# The field at a nucleus

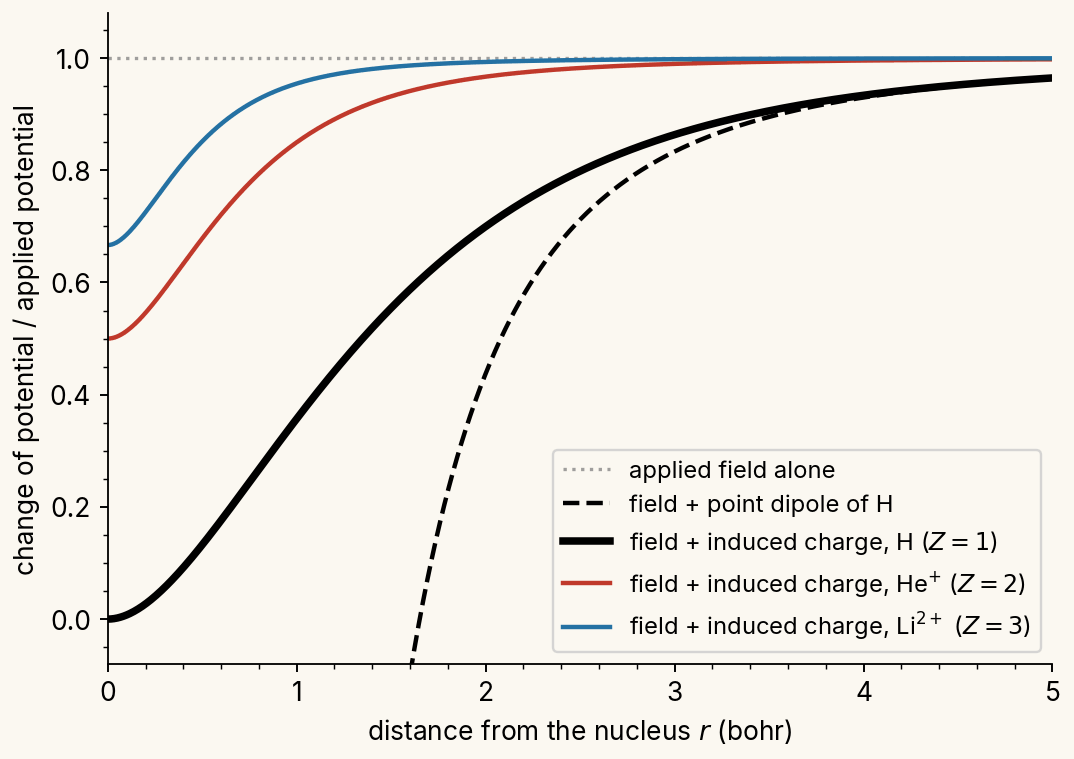

Place a one-electron atom or ion, with its nucleus held fixed, in a weak, uniform, static electric field $F$. The electron cloud shifts and adds a potential of its own. The curves, from exact first-order theory without relativity, show the total change of potential divided by the applied potential. This ratio is the same in every direction.

**The applied field.** The dotted line is the reference: with no response from the cloud, the ratio is 1 everywhere.

**A dipole.** From far away, the shifted cloud of hydrogen looks like a point dipole $\alpha F$, where $\alpha$ is the polarizability. The ratio is then $1-\alpha/r^3$, the dashed curve. Find where it crosses zero and cube that distance: this is $\alpha$, about 4.5 bohr³.

**A cloud with a size.** At that same distance, the thick black curve is still near 0.6. The real induced charge is spread out, and only beyond about 4 bohr do the two curves run together. Now follow the black curve inward to its left end. Close to the nucleus the ratio levels off, so its value there is the fraction of the applied *field* that survives. For hydrogen, nothing survives.

**A nuclear charge.** Read the left ends of the red and blue curves. Subtract each from 1 to get the cancelled fraction, then multiply by $Z$. Both ions give the same product.

The reason is a balance of forces. In a steady state the average force on the electron is zero, so the nucleus must pull it back with a force $eF$. The electron pulls on the nucleus equally hard, in the opposite direction. Spread over a nuclear charge $Ze$, that force means an opposing field $F/Z$, which leaves

$$F_{\text{nucleus}} = F\left(1-\frac{1}{Z}\right).$$

The polarizability does not appear. A stiffer cloud shifts less, but it sits closer to the nucleus, and the balance fixes the field there exactly.